\section{Lithium compensation error left by thermal carriers}

Lithium donors drifting through a reverse-biased p-type region adjust until they balance all the other charge there. At the drift temperature that charge includes thermally generated electrons and holes as well as acceptors. If the lithium is then immobilised and the carriers disappear, the mismatch between donors and acceptors remains as uncompensated space charge. This page derives the mismatch in two ways and evaluates it for a silicon region 1 mm wide, drifted at 130 $^\circ$C.

\subsection{Conventions and result}

The region extends from $x=0$ at the lithium-rich contact to $x=W$ at the p-type contact. The lithium-rich contact is positive by the voltage $V>0$, so the field points towards $+x$ and has the mean value
\begin{equation}
E_0=\frac{V}{W}.
\end{equation}
Lithium ions and holes move towards $+x$, and electrons move towards $-x$. The elementary charge is $q>0$, the permittivity is $\varepsilon$, and the mobilities $\mu_n$, $\mu_p$ and $\mu_L$ of electrons, holes and lithium are positive constants. The ionised acceptor density $N_A$ is uniform, and every lithium atom is a mobile, singly charged donor of density $N_{\mathrm{Li}}(x)$.

Electron--hole pairs are generated at the uniform rate $G$ per volume and time. Recombination is neglected, and neither contact injects carriers: no electrons enter at $x=W$ and no holes enter at $x=0$. The compensation error is then
\begin{equation}
N_{\mathrm{Li}}-N_A=\frac{GW}{V}\left(\frac{W-x}{\mu_n}-\frac{x}{\mu_p}\right).
\end{equation}
A positive value means excess lithium. The two end densities
\begin{equation}
n_0=\frac{GW^2}{\mu_nV},\qquad p_W=\frac{GW^2}{\mu_pV}
\end{equation}
turn the result into a straight line from $n_0$ to $-p_W$:
\begin{equation}
N_{\mathrm{Li}}-N_A=n_0\left(1-\frac{x}{W}\right)-p_W\frac{x}{W}.
\end{equation}

\subsection{Route A: flux balance and neutrality}

This route works at fixed positions. It finds the carrier densities from their continuity equations and then imposes neutrality.

\paragraph{Carrier fluxes.} Let $\Phi_n$ and $\Phi_p$ be the particle fluxes counted positive towards $+x$. For drift in the field $E_0$,
\begin{equation}
\Phi_n=-\mu_n nE_0,\qquad \Phi_p=\mu_p pE_0.
\end{equation}
In the steady state, the particles leaving a thin slab exceed those entering it by the number generated inside. Each pair supplies one electron and one hole, so
\begin{equation}
\frac{d\Phi_n}{dx}=G,\qquad \frac{d\Phi_p}{dx}=G.
\end{equation}
The contact conditions are $\Phi_n(W)=0$ and $\Phi_p(0)=0$. Integration gives
\begin{equation}
\Phi_n=-G(W-x),\qquad \Phi_p=Gx.
\end{equation}
The electron flux at $x$ carries everything generated to the right of $x$. The hole flux carries everything generated to the left.

\paragraph{Carrier densities.} Dividing by the drift velocities gives
\begin{equation}
n(x)=\frac{G(W-x)}{\mu_nE_0},\qquad p(x)=\frac{Gx}{\mu_pE_0}.
\end{equation}
Electrons therefore accumulate towards the lithium-rich contact and holes towards the p-type contact. The electric current density provides a check on the signs:
\begin{equation}
J=q(\Phi_p-\Phi_n)=qGW.
\end{equation}
It is independent of $x$, as a steady current in one dimension must be.

\paragraph{Neutrality.} Gauss's law for the four charged species reads
\begin{equation}
\frac{dE}{dx}=\frac{q}{\varepsilon}\left(p-n+N_{\mathrm{Li}}-N_A\right).
\end{equation}
Route A takes the drifted region to be neutral to leading order. The field is then uniform, $E=E_0$, and the bracket vanishes:
\begin{equation}
N_{\mathrm{Li}}-N_A=n-p.
\end{equation}
Inserting the carrier densities and $1/E_0=W/V$ gives
\begin{equation}
N_{\mathrm{Li}}-N_A=\frac{GW}{V}\left(\frac{W-x}{\mu_n}-\frac{x}{\mu_p}\right),
\end{equation}
which is the stated result. Where electrons outnumber holes, extra positive lithium balances them. Where holes dominate, lithium is missing.

\subsection{Route B: carrier ages and lithium paths}

This route follows particles through time. The carrier densities come from the ages of the carriers, and the lithium density comes from what an ion meets on its way. Neutrality is a consequence here, not a premise.

\paragraph{Carriers by age.} Consider the holes at position $x$ at one instant. A hole of age $t$ was born at $x-\mu_pE_0t$. That birthplace lies inside the region if $t<x/(\mu_pE_0)$. Because all holes move at the same velocity, a group of them keeps its density as it moves, so each interval $dt$ of age contributes $G\,dt$ to the density at $x$. Hence
\begin{equation}
p(x)=\int_0^{x/(\mu_pE_0)}G\,dt=\frac{Gx}{\mu_pE_0}.
\end{equation}
An electron found at $x$ came from the right, and its greatest possible age is $(W-x)/(\mu_nE_0)$. Therefore
\begin{equation}
n(x)=\int_0^{(W-x)/(\mu_nE_0)}G\,dt=\frac{G(W-x)}{\mu_nE_0}.
\end{equation}
Each density is the generation rate times the greatest age a carrier can have at that position. Their difference is
\begin{equation}
s(x)=n-p=n_0-\beta x,\qquad \beta=\frac{n_0+p_W}{W}.
\end{equation}

\paragraph{Lithium along its path.} With lithium diffusion omitted, conservation of lithium reads
\begin{equation}
\frac{\partial N_{\mathrm{Li}}}{\partial t}+\frac{\partial}{\partial x}\left(\mu_LN_{\mathrm{Li}}E\right)=0.
\end{equation}
Expand the derivative of the product and follow an ion moving at $dx/dt=\mu_LE$. The rate of change seen along the path is
\begin{equation}
\frac{dN_{\mathrm{Li}}}{dt}=-\mu_LN_{\mathrm{Li}}\frac{\partial E}{\partial x}.
\end{equation}
Gauss's law turns this into
\begin{equation}
\frac{dN_{\mathrm{Li}}}{dt}=-\frac{q\mu_L}{\varepsilon}N_{\mathrm{Li}}\left(N_{\mathrm{Li}}-N_A-s\right).
\end{equation}
Too much lithium makes the field rise along $x$. Ions in front then move faster than ions behind, and the lithium thins out. Too little lithium has the opposite effect. The density is thus driven towards $N_A+s$.

\paragraph{Linear equation.} Write $u=N_{\mathrm{Li}}-N_A$ and keep first order in $u/N_A$ and $s/N_A$. The product on the right becomes $N_A(u-s)$, so
\begin{equation}
\frac{du}{dt}=-\frac{u-s}{\tau},\qquad \tau=\frac{\varepsilon}{q\mu_LN_A}.
\end{equation}
In a steady profile, the change along the path comes from motion through the profile alone. To the same order $E$ is replaced by $E_0$, and $du/dt=\mu_LE_0\,du/dx$. This gives
\begin{equation}
\ell\frac{du}{dx}+u=s,\qquad \ell=\mu_LE_0\tau=\frac{\varepsilon E_0}{qN_A}.
\end{equation}
The length $\ell$ is the distance an ion drifts in one relaxation time. The lithium mobility cancels from it.

\paragraph{Solution.} Multiplication by $e^{x/\ell}/\ell$ makes the left side a total derivative:
\begin{equation}
\frac{d}{dx}\left(ue^{x/\ell}\right)=\frac{n_0-\beta x}{\ell}e^{x/\ell}.
\end{equation}
Integrate from $0$ to $x$, by parts on the right:
\begin{equation}
ue^{x/\ell}-u(0)=(n_0-\beta x)e^{x/\ell}-n_0+\beta\ell\left(e^{x/\ell}-1\right).
\end{equation}
Solving for $u$ yields
\begin{equation}
u(x)=s(x)+\beta\ell+\left[u(0)-n_0-\beta\ell\right]e^{-x/\ell}.
\end{equation}
The exponential is the memory of the density with which lithium entered. The constant $\beta\ell$ is a lag: an ion at $x$ still carries the adjustment it made about one length $\ell$ earlier, where $s$ was larger.

Now let $\ell/W\to0$ at fixed $x/W>0$, with $n_0$, $p_W$ and $u(0)$ held fixed. The exponential vanishes, and so does $\beta\ell=(n_0+p_W)\ell/W$. What remains is
\begin{equation}
N_{\mathrm{Li}}-N_A=s(x)=\frac{GW}{V}\left(\frac{W-x}{\mu_n}-\frac{x}{\mu_p}\right).
\end{equation}
Route B therefore reaches the same line and also supplies its leading correction.

\paragraph{Check on the field.} The steady lithium flux $\mu_LN_{\mathrm{Li}}E$ is uniform. With $E=E_0+e$, its first-order part requires $u/N_A+e/E_0$ to be constant. The voltage is fixed, so $e$ averages to zero. For the profile without the entry exponential,
\begin{equation}
\frac{e}{E_0}=\frac{n_0+p_W}{N_A}\left(\frac{x}{W}-\frac12\right).
\end{equation}
The relative field variation is at most $(n_0+p_W)/(2N_A)$, which is first order in the quantities already taken as small. Replacing $E$ by $E_0$ in the carrier velocities is consistent with that order.

\subsection{What each route assumes}

Both routes assume one-dimensional geometry, uniform $G$ and $N_A$, constant mobilities, no recombination, no injection at the contacts, and carrier transport by drift in $E_0$. Both use Gauss's law. They differ in how they treat the lithium.

\begin{itemize}
\item \textbf{Route A} assumes neutrality to leading order. It needs no equation of motion for lithium and makes no statement about how neutrality arises or how long it takes.
\item \textbf{Route B} assumes a steady lithium profile, lithium transport by drift, and $|u|$ and $|s|$ much smaller than $N_A$, including at the entry plane $x=0$. The stated line then follows for $\ell\ll W$ and at distances from the entry plane much larger than $\ell$.
\end{itemize}

The word \emph{frozen} adds a premise to both. Cooling under bias must stop the lithium in a time much shorter than $\tau$, and the thermal carriers must then be absent. If generation stopped while the ions kept their mobility, $s$ would be zero and $u$ would decay along each ion path as $e^{-t/\tau}$.

\paragraph{Carrier diffusion.} The drift premise can be checked by adding diffusion. Let $D_n$ be the electron diffusion coefficient. The electron flux towards the lithium-rich contact then obeys
\begin{equation}
\mu_nE_0n+D_n\frac{dn}{dx}=G(W-x).
\end{equation}
With the Einstein relation $D_n=\mu_nk_BT/q$, a particular solution is
\begin{equation}
n=\frac{G(W-x+L_T)}{\mu_nE_0},\qquad L_T=\frac{k_BT}{qE_0}.
\end{equation}
The homogeneous solution decays as $e^{-x/L_T}$ from the collecting contact. Outside that layer, diffusion changes $n$ by the fraction $L_T/W$ of $n_0$. The mirror-image argument gives the same fraction of $p_W$ for holes.

\subsection{Worked example}

The silicon region has $W=$ 1 mm, and the drift voltage is 500 V at 130 $^\circ$C. The generation rate is modelled as
\begin{equation}
G=\frac{n_i}{\tau_g},\qquad n_i=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}e^{-E_g/(2k_BT)},
\end{equation}
where $\tau_g$ is the generation lifetime and both bands are parabolic with density-of-states mass $m^*$.

The gap is 1.12 eV (compiled value at 300 K, Wing 2021) and the relative permittivity is 11.7 (compiled value at 300 K, Ioffe Institute). The model keeps both at the drift temperature. Its assumed parameters are:
\begin{itemize}
\item $m^*$ equal to 1 free-electron mass and $\tau_g=$ 10 $\mu$s;
\item $\mu_n=$ 700 and $\mu_p=$ 250 cm$^2$/(V s);
\item $N_A=$ 10¹⁴ cm$^{-3}$ and $\mu_L=$ 5 × 10⁻¹⁰ cm$^2$/(V s).
\end{itemize}
The numbers below are results of this model.

The intrinsic density is 3.90 × 10¹² cm$^{-3}$, which gives $G=$ 3.90 × 10¹⁷ cm$^{-3}$ s$^{-1}$. The current density $qGW$ is 6.26 mA/cm$^2$, and the heat released per area, $VqGW$, is 3.13 W/cm$^2$. The densities, in cm$^{-3}$, are:

\begin{center}
\begin{tabular}{llll}
$x/W$ & $n$ & $p$ & $N_{\mathrm{Li}}-N_A$\\
\hline
0 & 1.12 × 10¹⁰ & 0 & 1.12 × 10¹⁰\\
1/4 & 8.37 × 10⁹ & 7.81 × 10⁹ & 5.58 × 10⁸\\
1/2 & 5.58 × 10⁹ & 1.56 × 10¹⁰ & −1.00 × 10¹⁰\\
3/4 & 2.79 × 10⁹ & 2.34 × 10¹⁰ & −2.06 × 10¹⁰\\
1 & 0 & 3.12 × 10¹⁰ & −3.12 × 10¹⁰
\end{tabular}
\end{center}

The error changes sign where $(W-x)/\mu_n=x/\mu_p$, that is, at
\begin{equation}
x_0=W\frac{\mu_p}{\mu_n+\mu_p},
\end{equation}
which is 0.263 mm from the lithium-rich contact.

\paragraph{Premises in numbers.} The adjustment length $\ell$ is 3.23 $\mu$m, or a fraction 0.00323 of $W$. The diffusion fraction $L_T/W$ is 6.95 × 10⁻⁵. The bound on the relative field variation is 2.12 × 10⁻⁴. The lithium relaxation time is 129 s, while an ion needs 40000 s to cross the region.

Uniform generation can be tested with the Shockley--Read--Hall rate for a midgap centre with equal electron and hole lifetimes $\tau_g/2$. Net generation is then
\begin{equation}
G_{\mathrm{net}}=\frac{n_i}{\tau_g}\,\frac{1-np/n_i^2}{1+(n+p)/(2n_i)}.
\end{equation}
Here $n_0<p_W$, so $n+p\le p_W$ and $np\le n_0p_W$. The carrier densities of the table therefore lower $G_{\mathrm{net}}$ below $n_i/\tau_g$ by at most the fraction $p_W/(2n_i)+n_0p_W/n_i^2$, which is 0.00402.

\subsection{Consequence for the cooled region}

After freezing, the space charge is $qu(x)$. Let a cold bias $V_c$ of the same polarity deplete the region. Integrating Gauss's law at fixed voltage gives the end fields
\begin{equation}
E(0)=\frac{V_c}{W}+\frac{qW}{6\varepsilon}(p_W-2n_0),\qquad
E(W)=\frac{V_c}{W}+\frac{qW}{6\varepsilon}(n_0-2p_W).
\end{equation}
The charge is positive before $x_0$ and negative after it, so the field peaks at $x_0$ and has its minimum at an end. For $\mu_p<\mu_n$ that end is $x=W$. The field stays positive throughout if
\begin{equation}
V_c>\frac{qW^2}{6\varepsilon}(2p_W-n_0),
\end{equation}
which is 13.2 V in the example. Since $n_0$ and $p_W$ scale as $GW^2/V$, this threshold scales as $GW^4/V$.

The error can be reduced before freezing by continuing the drift at a lower temperature until the lithium has relaxed again. At 90 $^\circ$C, with the same voltage, generation lifetime and carrier mobilities, $G$ is smaller by the factor 6.91. The compensation error and the cold-bias threshold fall by that same factor.

Compared with drift at 130 $^\circ$C, relaxation at 90 $^\circ$C leaves a compensation error closer to zero on both sides of $x_0$. The plot shows $N_{\mathrm{Li}}-N_A$ across the region for the two temperatures, with $W=$ 1 mm, $V=$ 500 V and the generation lifetime and carrier mobilities held fixed. Both lines change sign at the same position $x_0$, and each has its largest error at the p-type contact.

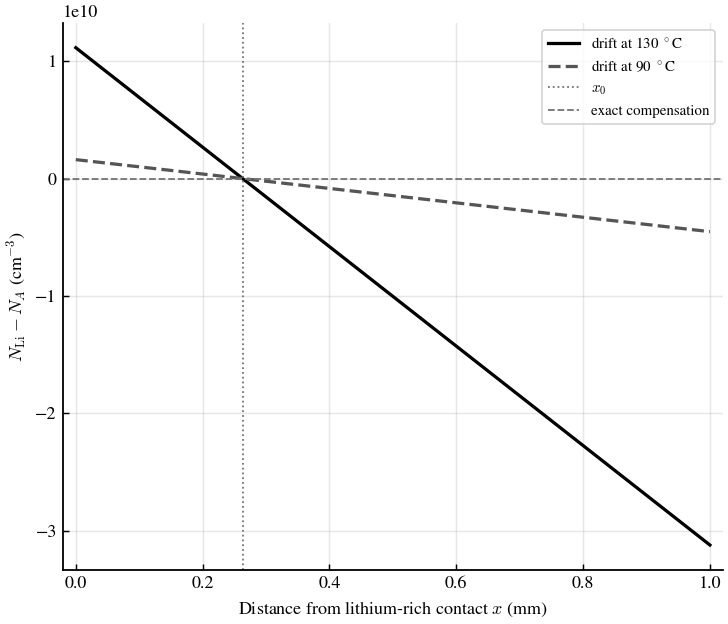

